**Student:** A phase-field model replaces a surface step by a smooth field, and is then supposed to give a definite step profile and a definite energy per length. I don't see how either follows. What are we assuming?

**Lecturer:** Four premises.

1. The surface is described by a smooth dimensionless field $\phi(x,y)$, its height in units of the step height.
2. At fixed temperature its free energy is $F=\int f\,dx\,dy$, with
$$f=H\left[\frac{W^2}{2}\,|\nabla\phi|^2+V(\phi)\right],\qquad V(\phi)=\frac{1-\cos 2\pi\phi}{2\pi}=\frac{\sin^2\pi\phi}{\pi}. \tag{1}$$
Here $H>0$ is an energy per area and $W>0$ is a length. Both are independent of position and of direction, which is what "isotropically averaged" means in this model.
3. Equilibrium means that $F$ is stationary under localized variations of $\phi$. The crystal coexists with its adatoms, so adding a complete layer costs no free energy and (1) has no term linear in $\phi$.
4. The step is straight and single: $\phi$ depends on $x$ alone, with $\phi\to0$ as $x\to-\infty$ and $\phi\to1$ as $x\to+\infty$.

A uniform field at an integer value has $f=0$ and represents a flat terrace. The line energy, the excess free energy per length of step, is therefore
$$\beta=\int_{-\infty}^{\infty}f\,dx. \tag{2}$$

**Student:** But $V$ is positive everywhere between two integers. Why doesn't the field jump from 0 to 1 and avoid that cost?

**Lecturer:** Because of the gradient term. Spread a rise of fixed shape over a distance $d$. The potential then contributes in proportion to $Hd$ and the gradient in proportion to $HW^2/d$, which diverges for a jump. To find the balance, replace $\phi$ by $\phi+\eta$, where $\eta(x)$ is small and vanishes outside a finite interval. With primes for $x$ derivatives and $dV/d\phi=\sin2\pi\phi$, the first-order change is
$$\delta\beta=H\int\left[W^2\phi'\eta'+\eta\sin2\pi\phi\right]dx=H\int\left[-W^2\phi''+\sin2\pi\phi\right]\eta\,dx.$$
The second form comes from integration by parts, with no boundary term because $\eta$ vanishes at the ends. By premise 3 this change is zero for every such $\eta$, so the bracket vanishes:
$$W^2\phi''=\sin2\pi\phi. \tag{3}$$
This is the static sine-Gordon equation.

**Student:** It is nonlinear and of second order. Do we have to guess the solution?

**Lecturer:** No. Multiply (3) by $\phi'$. The left side becomes the derivative of $W^2\phi'^2/2$ and the right side the derivative of $V(\phi)$, so
$$\frac{W^2}{2}\phi'^2-V(\phi)=C \tag{4}$$
with a constant $C$.

**Student:** And now you will set $C=0$ because the slope vanishes far away. Premise 4 fixes the height there and says nothing about the slope.

**Lecturer:** The slope follows from the height. Far from the step $V\to0$, so (4) gives $\phi'^2\to2C/W^2$. A negative $C$ is impossible for a real field. A positive $C$ would leave a slope of constant sign and nonzero limiting size, and $\phi$ would grow without bound, against premise 4. Hence $C=0$ and
$$\frac{W^2}{2}\phi'^2=V(\phi). \tag{5}$$
The gradient and potential parts of the energy density are equal at every point.

**Student:** In epitaxy the adatoms are supersaturated. Could I keep a stationary straight step and drop the coexistence condition?

**Lecturer:** Try it. Add $-Hg\phi$ to $f$, so that a complete layer lowers the free energy by $Hg$ per area. The step would join two neighbouring minima of $V-g\phi$, at some $\phi_0$ and at $\phi_0+1$. Equation (4) becomes $W^2\phi'^2/2-V+g\phi=C$, and the slope vanishes at both ends by the argument just given. Evaluating $C$ at each end,
$$g\phi_0-V(\phi_0)=g(\phi_0+1)-V(\phi_0+1).$$
Since $V$ has period 1, this forces $g=0$. A stationary straight step requires coexistence.

**Student:** Then back to (5). Its square root has two signs. What stops the profile from turning round, or from overshooting the upper terrace?

**Lecturer:** Suppose $\phi$ reached an integer at a finite $x$. By (5) its slope would be zero there. Equation (3) has a smooth right side, so by the uniqueness theorem for ordinary differential equations the value and slope at one point determine the solution, and that solution would be the constant integer. This contradicts premise 4. So $\phi$ crosses no integer, and its limits confine it to $0<\phi<1$. In that interval $V>0$, so the slope has no zero, and it is positive because the field rises from 0 to 1. Thus
$$\phi'=\frac{1}{W}\sqrt{\frac{2}{\pi}}\,\sin\pi\phi=\frac{\kappa}{\pi}\sin\pi\phi,\qquad \kappa\equiv\frac{\sqrt{2\pi}}{W}. \tag{6}$$

Now put $u=\pi\phi$ and separate the variables: $du/\sin u=\kappa\,dx$. Because
$$\frac{d}{du}\ln\tan\frac u2=\frac{1}{2\sin(u/2)\cos(u/2)}=\frac{1}{\sin u},$$
the integral is
$$\ln\tan\frac{\pi\phi}{2}=\kappa\,(x-x_0). \tag{7}$$
The constant $x_0$ is the position at which $\phi=1/2$. It is arbitrary, since (1) is unchanged by a translation. Choosing $x_0=0$ and solving for $\phi$ gives the step profile,
$$\boxed{\phi(x)=\frac{2}{\pi}\arctan\exp\!\left(\frac{\sqrt{2\pi}\,x}{W}\right)} \tag{8}$$
which tends to 0 on the left and to 1 on the right.

**Student:** We multiplied by $\phi'$ and took a root along the way. I want to see that (8) solves the original equation.

**Lecturer:** Write $t=\tan(\pi\phi/2)=e^{\kappa x}$. The half-angle formulas give
$$\sin\pi\phi=\frac{2t}{1+t^2}=\operatorname{sech}\kappa x,\qquad \cos\pi\phi=\frac{1-t^2}{1+t^2}=-\tanh\kappa x. \tag{9}$$
Differentiating (8) gives $\phi'=(\kappa/\pi)\operatorname{sech}\kappa x$. Differentiating again and using $W^2\kappa^2=2\pi$,
$$W^2\phi''=-2\operatorname{sech}\kappa x\,\tanh\kappa x=2\sin\pi\phi\cos\pi\phi=\sin2\pi\phi,$$
which is (3).

The line energy follows from the same relations. By (5) the energy density is twice its potential part, so with (9)
$$f(x)=2HV=\frac{2H}{\pi}\operatorname{sech}^2\kappa x. \tag{10}$$
The antiderivative of $\operatorname{sech}^2\kappa x$ is $\kappa^{-1}\tanh\kappa x$, which changes by $2/\kappa$ along the whole axis. Then (2) gives
$$\boxed{\beta=\frac{4H}{\pi\kappa}=\frac{4HW}{\pi\sqrt{2\pi}}=\left(\frac{2}{\pi}\right)^{3/2}HW} \tag{11}$$
with the coefficient $(2/\pi)^{3/2}$ equal to 0.508. An energy per area times a length is an energy per length, as required. Since $|\nabla\phi|^2$ is unchanged by a rotation of the axes, $\beta$ is the same for every orientation of the step.

**Student:** You have shown that $F$ is stationary. It could be a saddle point, and a different shape or a wavy step could be cheaper.

**Lecturer:** Take any smooth field $\phi(x,y)$ on a strip of length $L$ along $y$ that tends to 0 on the left and to 1 on the right for each $y$. Define $S(\phi)=\sqrt{2/\pi}\,\sin\pi\phi$, so that $S^2=2V$, and complete the square in (1):
$$f=\frac H2\left(W\partial_x\phi-S\right)^2+\frac{HW^2}{2}\left(\partial_y\phi\right)^2+HW\,S\,\partial_x\phi. \tag{12}$$
The last term is a total derivative in $x$, so its integral is fixed by the end values, whatever the field does in between:
$$HW\int_0^1S\,d\phi=HW\sqrt{\frac2\pi}\cdot\frac2\pi=\left(\frac2\pi\right)^{3/2}HW.$$
The other two terms are squares, so $F\ge\beta L$, with $\beta$ given by (11). Equality requires both squares to vanish. The second vanishes when the field is independent of $y$, and the first when it obeys (6). The profile (8) and its translates are therefore the global minimum among these fields. We have also obtained (11) a second time, without using the explicit profile.

**Student:** Then is $W$ the width of the step?

**Lecturer:** The width is proportional to $W$, with a factor that depends on the definition. Take the distance $w$ over which $\phi$ rises from $1/10$ to $9/10$. By (7), and because $\tan(9\pi/20)=\cot(\pi/20)$, these two points lie symmetrically about the centre, and
$$w=\frac{2}{\kappa}\ln\cot\frac{\pi}{20}. \tag{13}$$
This is 1.47 times $W$. To see where the energy sits, integrate (10) over $|x|<\ell$ and divide by (11). The fraction of the line energy in that band is
$$P(\ell)=\tanh\kappa\ell. \tag{14}$$
At $\ell=w/2$, relation (9) turns this into $-\cos(9\pi/10)=\cos(\pi/10)$. The width $w$ thus holds 95.1 % of the line energy.

The width (13) is marked at $x=\pm w/2$ on a plot of the profile (8) and the energy density (10), the latter divided by its central value; drawn against $x/W$, both curves are the same for every $H$ and $W$. The energy density peaks where the profile is steepest and has fallen to 9.5 % of its peak at the two marks, outside which the field levels off onto the terraces.

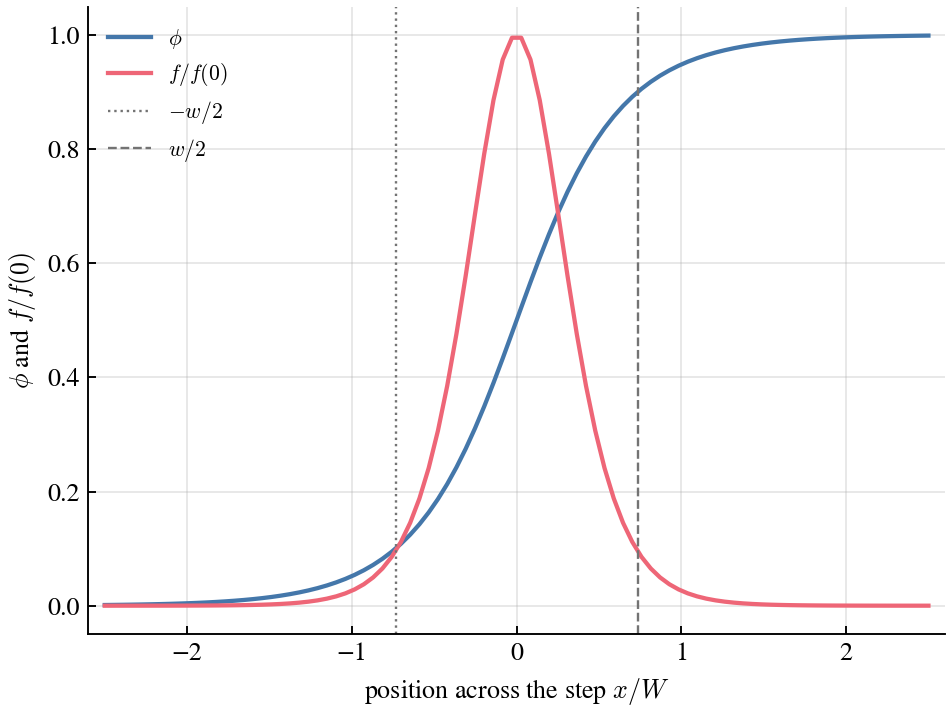

**Student:** That still worries me. If I choose a smaller $W$ to get a sharper step, (11) says that I have changed its energy.

**Lecturer:** At fixed $H$ you have. The profile (8) does not contain $H$, so you can choose the width through $W$ and then set $H$ to reproduce a prescribed line energy. Inverting (11),
$$H=\left(\frac\pi2\right)^{3/2}\frac{\beta}{W}. \tag{15}$$
Halving $W$ at fixed $\beta$ requires doubling $H$. The temperature enters through the values of these parameters, because (1) is a free energy at one fixed temperature. The results hold under the four premises: the energy density (1) with constant isotropic coefficients, coexistence with the adatoms, and a single straight step between terraces that extend to infinity.

**Student:** Then put in numbers for a step on GaAs(001).

**Lecturer:** Model it as an isotropically averaged step at $T$ = 850 K with $W$ = 1 nm. For the line energy at that temperature take an assumed value, $\beta$ = 0.2 eV/nm. The energies that follow belong to this model and are not properties of GaAs.

Equation (15) gives $H$ = 0.394 eV/nm², or 0.0631 J/m². The length $1/\kappa$ is 0.399 nm, and (13) gives the width $w$ = 1.47 nm. Equations (8), (10) and (14) give the following values on the upper side of the step. Those on the lower side follow from $\phi(-x)=1-\phi(x)$ and $f(-x)=f(x)$.

| $x$ (nm) | $\phi$ | $f$ (eV/nm²) | $P(x)$ |
|---|---|---|---|
| 0 | 1/2 | 0.251 | 0 |
| 0.5 | 0.823 | 0.0699 | 0.849 |
| 1.0 | 0.948 | 0.00658 | 0.987 |
| 1.5 | 0.985 | 5.43 × 10⁻⁴ | 0.999 |

Integrating the energy density (1) across this profile returns 0.200 eV/nm, the line energy we prescribed. With $k_B$ the Boltzmann constant, the thermal energy $k_BT$ is 73.2 meV, so a piece of the model step of length $W$ carries a free energy of 0.200 eV, or 2.73 times $k_BT$.